# Choosing the bias of a Josephson switch

A Josephson junction is two superconductors separated by a thin barrier. It can carry a current $I$ with no voltage across it, up to a critical current $I_c$. Biased just below $I_c$, it makes a sensitive switch: a small extra current tips it over, and a voltage appears. The closer the bias is to $I_c$, the smaller the signal it can detect.

But the junction can also switch with no signal at all. Its state behaves like a particle resting in a dip, held back by an energy barrier that shrinks as $I$ approaches $I_c$. The particle can be shaken over the barrier by heat, or it can tunnel through. How large a bias can we use if the junction must wait an hour for its signal?

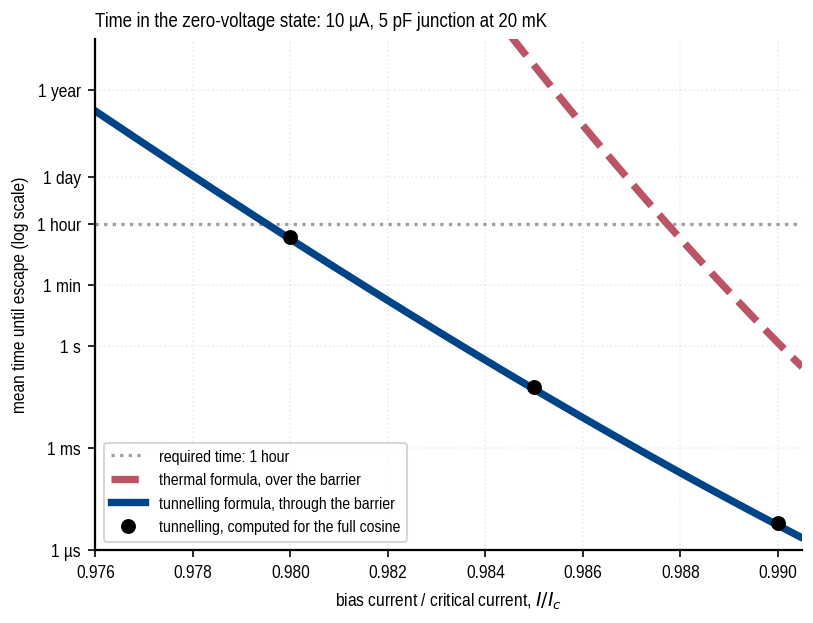

The curves are calculated for a model junction with $I_c = 10$ µA, a steady bias and very little friction.

## The faster exit decides

Each curve gives the mean waiting time for one way out, so the lower curve sets the lifetime. Follow the dotted one-hour line to the right. It meets the blue curve first, and the dashed curve only about 0.008 further on. That gap is worth $0.008 \times 10$ µA $= 0.08$ µA of bias, which heat alone would have allowed us. To see why we can't have it, drop straight down from the dashed crossing to the blue curve: the lifetime there is shorter than an hour by a factor of about ten million.

This also settles what to do with the refrigerator. Further cooling would raise the dashed curve, but the blue one contains no temperature. At 20 mK, a longer wait has to be bought with a lower bias.

## From a mean time to a setting

A mean of one hour is not a promise of one hour. Tunnelling has no memory: the chance of escape in the next second is always the same. The probability of surviving for a time $t$ when the mean is $\tau$ is therefore

$$P = e^{-t/\tau}.$$

With $\tau = t = 1$ hour, $P = e^{-1} \approx 0.37$, so nearly two runs in three would end in a false alarm. If we accept one false alarm in a hundred, we need $e^{-t/\tau} \approx 0.99$, which means $\tau \approx 100$ hours, or about four days.

Find that height on the time axis, a little above the "1 day" mark, and go across to the blue curve. The bias below it is the design value; multiply it by 10 µA to get the current to set.

Compare it with the one-hour crossing. The hundredfold longer lifetime has cost only about 0.002 of $I_c$, or 0.02 µA. The same steepness makes a demand on the current source: if it drifts upwards by just 0.02 µA, the whole safety factor is gone.